\section*{Ion dose on a shadowed trench sidewall: margin comments}

\paragraph{The statement.}
Singly charged ions of mass $M$ fall through a sheath voltage $V$ and enter a trench of width $w$ with normal energy $E=eV$. Here $eV$ is the elementary charge times the voltage; the unit electronvolt is set upright, $\mathrm{eV}$. The transverse motion has temperature $T$, expressed as an energy. At depth $z$ below the mouth, the ratio of sidewall flux $\Gamma_w$ to top flux $\Gamma_0$ is
\begin{equation}
R(z)=\frac{\Gamma_w(z)}{\Gamma_0}
=\sqrt{\frac{T}{4\pi eV}}\left[1-\exp\!\left(-\frac{eV}{T}\,\frac{w^2}{z^2}\right)\right].
\label{eq:result}
\end{equation}

\paragraph{``Flux'' refers to two different surfaces.}
$\Gamma_0$ counts ions per unit time and unit area of the horizontal top surface. $\Gamma_w$ counts first impacts per unit time and unit area of one vertical wall. Dose means incident ions per unit area, the time integral of flux. With $V$ and $T$ constant during the exposure, $R$ is therefore also the dose ratio.

\paragraph{Coordinates and premises.}
The trench is unbounded along $y$, its walls are the planes $x=0$ and $x=w$, and $z$ points down from the mouth at $z=0$. The mouth is uniformly illuminated. Inside the trench there are no collisions and no fields, and an ion is counted and removed at its first wall impact. Every ion has the same normal velocity
\begin{equation}
u=\sqrt{2E/M}.
\end{equation}
The sheath field is normal to the surface, so it leaves $v_x$ unchanged. At the mouth $v_x$ has the normalised distribution
\begin{equation}
f(v_x)=\sqrt{\frac{M}{2\pi T}}\;\exp\!\left(-\frac{Mv_x^2}{2T}\right).
\label{eq:maxwell}
\end{equation}
The component $v_y$ moves an ion parallel to the walls and drops out. With ion density $n$ at the mouth, $\Gamma_0=nu$. Because $u$ is common to all ions, $f$ describes both the ions present in a volume and the ions crossing the mouth.

\section*{First derivation: velocities that reach a point on the wall}

\paragraph{Where the shadow enters.}
Take a point on the wall $x=0$ at depth $z$. An ion that strikes it has $v_x=-v$ with $v>0$. Its flight from the mouth lasts $z/u$, so it crossed the mouth at
\begin{equation}
x_0=\frac{vz}{u}.
\end{equation}
It came through the opening if $x_0<w$, which gives
\begin{equation}
0<v<v_c,\qquad v_c=\frac{uw}{z}.
\end{equation}
The far edge of the trench thus removes the \emph{fast} transverse ions, whose paths are the most inclined.

\paragraph{Why the mouth distribution may be used at the wall.}
By Liouville's theorem the phase-space density is constant along a collisionless trajectory. At the wall point it equals $nf(v)$ for $v<v_c$ and zero for $v>v_c$.

\paragraph{Why the integrand has an extra factor $v$.}
A wall element collects in unit time the ions of velocity $v$ from a layer of thickness $v$. Hence
\begin{equation}
\Gamma_w=n\int_0^{v_c}v f(v)\,dv
=n\sqrt{\frac{T}{2\pi M}}\left[1-\exp\!\left(-\frac{Mv_c^2}{2T}\right)\right].
\label{eq:wallflux}
\end{equation}
The integral follows from the antiderivative $-(T/M)\exp(-Mv^2/2T)$ of $v\exp(-Mv^2/2T)$.

\paragraph{The mass cancels.}
Division by $\Gamma_0=n\sqrt{2E/M}$ turns the prefactor into
\begin{equation}
\sqrt{\frac{T}{2\pi M}}\sqrt{\frac{M}{2E}}=\sqrt{\frac{T}{4\pi E}},
\end{equation}
and the exponent contains
\begin{equation}
\frac{Mv_c^2}{2T}=\frac{Mu^2}{2T}\,\frac{w^2}{z^2}=\frac{E}{T}\,\frac{w^2}{z^2}.
\end{equation}
With $E=eV$ this is Eq.~\eqref{eq:result}.

\section*{Second derivation: counting the ions that are still in flight}

\paragraph{The quantity to follow.}
Let $J(z)$ be the number of ions per unit time and unit trench length that pass depth $z$ without having touched a wall. At the mouth $J(0)=\Gamma_0w$. The wall flux will follow from the loss of $J$ with depth, with no integral over velocities at the wall.

\paragraph{The sideways displacement is Gaussian.}
At depth $z$ an ion has moved sideways by $s=v_xz/u$. With
\begin{equation}
a=\sqrt{T/E},
\end{equation}
the variance of $s$ is $(T/M)z^2/u^2=a^2z^2/2$, so its distribution is
\begin{equation}
g_z(s)=\frac{1}{\sqrt{\pi}\,az}\exp\!\left(-\frac{s^2}{a^2z^2}\right).
\end{equation}

\paragraph{One inequality at depth $z$ covers the whole path.}
The path is straight. If both its entry point $x_0$ and its position $x_0+s$ lie between the walls, so does every point between them. For a given $s$ with $|s|<w$, the entry points that satisfy this fill a length $w-|s|$. Therefore
\begin{equation}
J(z)=\Gamma_0\int_{-w}^{w}(w-|s|)\,g_z(s)\,ds .
\label{eq:overlap}
\end{equation}
The term with $w$ gives an error function and the term with $|s|$ an elementary integral:
\begin{equation}
\frac{J(z)}{\Gamma_0}=w\,\mathrm{erf}\!\left(\frac{w}{az}\right)
-\frac{az}{\sqrt{\pi}}\left[1-\exp\!\left(-\frac{w^2}{a^2z^2}\right)\right].
\label{eq:J}
\end{equation}

\paragraph{The factor of two.}
Ions lost between $z$ and $z+dz$ have struck one of \emph{two} walls. Since $f$ is even and the illumination uniform, the walls share them equally:
\begin{equation}
2\Gamma_w\,dz=-dJ .
\label{eq:balance}
\end{equation}

\paragraph{The cancellation in the derivative.}
Write $G=\exp(-w^2/a^2z^2)$, for which $dG/dz=2w^2G/(a^2z^3)$. Then
\begin{equation}
\frac{1}{\Gamma_0}\frac{dJ}{dz}
=-\frac{2w^2G}{\sqrt{\pi}\,az^2}-\frac{a}{\sqrt{\pi}}(1-G)+\frac{2w^2G}{\sqrt{\pi}\,az^2}
=-\frac{a}{\sqrt{\pi}}(1-G).
\end{equation}
Equation~\eqref{eq:balance} now gives
\begin{equation}
\frac{\Gamma_w}{\Gamma_0}=\frac{a}{2\sqrt{\pi}}\,(1-G),
\end{equation}
which is Eq.~\eqref{eq:result}, because $a/(2\sqrt{\pi})=\sqrt{T/(4\pi E)}$ and $1/a^2=E/T$.

\section*{Reading the result}

\paragraph{Near the mouth and far below it.}
For $z\to0$ the bracket tends to 1 and $R\to\sqrt{T/(4\pi eV)}$. For $z\gg w\sqrt{eV/T}$ the exponential can be expanded to first order, and
\begin{equation}
R(z)\to\sqrt{\frac{eV}{4\pi T}}\;\frac{w^2}{z^2}.
\end{equation}
The depth that separates the two regimes is $w\sqrt{eV/T}$, not $w$.

\paragraph{As$^+$ in a 5:1 trench.}
Take $V=2000$~V, $T=0.5$~$\mathrm{eV}$ and a trench of depth $5\,w$. Then $eV/T=4000$, and at the foot of the wall the exponent has magnitude $160$. The exponential there is below $10^{-12}$, and it is smaller still at lesser depth. The sidewall dose is therefore uniform to that accuracy, at $0.446$\,\% of the top dose. For an assumed top dose of $10$ ions per $\mathrm{nm}^2$, the wall receives $0.0446$ ions per $\mathrm{nm}^2$. The regimes would change at a depth of $63.2\,w$.

The flux ratio $R$ is plotted against the depth in units of $w$, continued below the foot of this trench, for $V=2000$~V and $T=0.5$~$\mathrm{eV}$, together with its two limits. At the foot the full result still lies on the near-mouth limit. It bends towards the $1/z^2$ fall around $z=w\sqrt{eV/T}$, where the two limits cross.

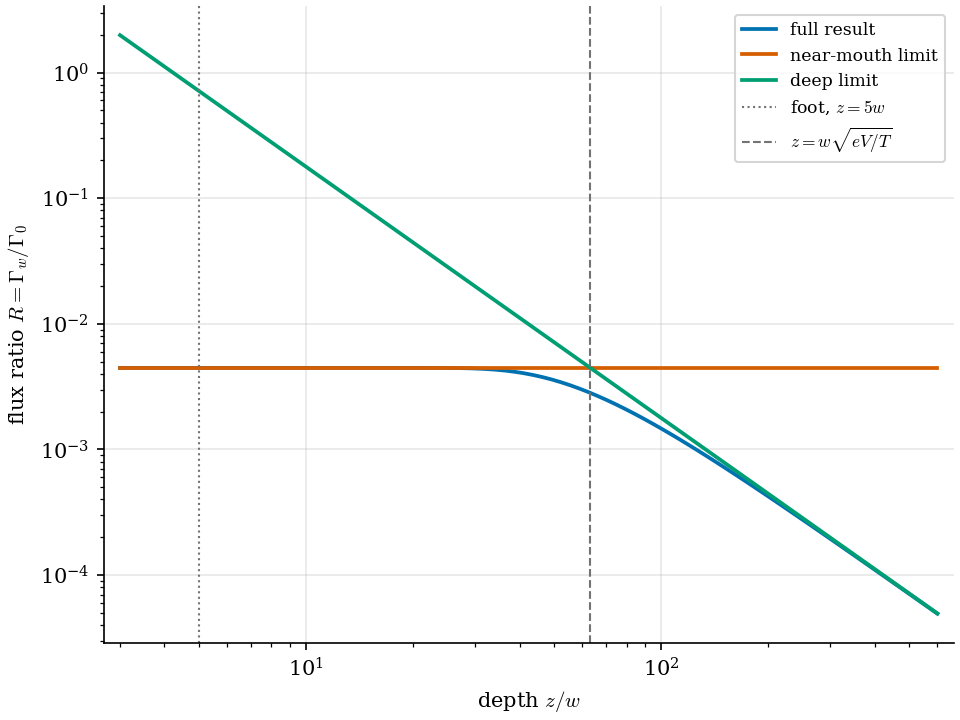

\paragraph{A budget for the same trench.}
Equation~\eqref{eq:J} at $z=5\,w$ gives the share of entering ions that reach the floor, $95.5$\,\%. The two walls together take the remaining $4.46$\,\%.

\paragraph{Arrival is not retention.}
With $q^2=(eV/T)(w/z)^2$, the flux-weighted mean of the wall-normal energy $Mv^2/2$ is
\begin{equation}
\left\langle \tfrac12 Mv^2\right\rangle_w
=T\left[1-\frac{q^2e^{-q^2}}{1-e^{-q^2}}\right]<T .
\end{equation}
The sidewall ions thus carry almost none of their energy into the wall's normal direction: in this trench the mean is below $0.5$~$\mathrm{eV}$, against $eV$ on the top surface. Equation~\eqref{eq:result} gives incident dose; a retained dose requires a retention probability for each surface as a further input.

\paragraph{What $eV\gg T$ is for.}
Once $u$ is fixed, neither derivation uses this inequality. If every ion enters the sheath with normal energy $E_0$, then $E=eV+E_0$, and for $E_0\le T$ the inequality justifies setting $E$ equal to $eV$. For $E_0=T$ the prefactor is multiplied by $(1+T/eV)^{-1/2}$, a reduction of $0.0125$\,\% in the present case.

\section*{What each route assumes}

\paragraph{Common to both.}
Both routes use the stated geometry, uniform illumination, a single normal velocity, straight collisionless paths, removal at first impact and a steady ion supply.

\paragraph{The first route.}
It adds Liouville's theorem, which carries the mouth distribution to the wall. It treats one wall by itself and needs no symmetry between the walls: for an uneven distribution, $f(v)$ in Eq.~\eqref{eq:wallflux} becomes $f(-v)$ for the wall at $x=0$.

\paragraph{The second route.}
It adds conservation of ion number between two depths, and it needs an even $f$ to divide the loss equally. For an uneven $f$, Eq.~\eqref{eq:balance} would give the mean of the two wall fluxes.

\paragraph{Where the Maxwellian enters.}
For any even $f$ with a finite mean of $|v_x|$, the substitution $s=vz/u$ in Eq.~\eqref{eq:overlap} gives
\begin{equation}
\frac{J}{\Gamma_0}=2\int_0^{uw/z}\left(w-\frac{vz}{u}\right)f(v)\,dv,
\qquad
-\frac{1}{2\Gamma_0}\frac{dJ}{dz}=\frac1u\int_0^{uw/z}vf(v)\,dv .
\end{equation}
The moving upper limit contributes nothing, because the integrand vanishes there. This is the first route's integral, so the two routes agree before Eq.~\eqref{eq:maxwell} is inserted; the Maxwellian fixes the value of the integral.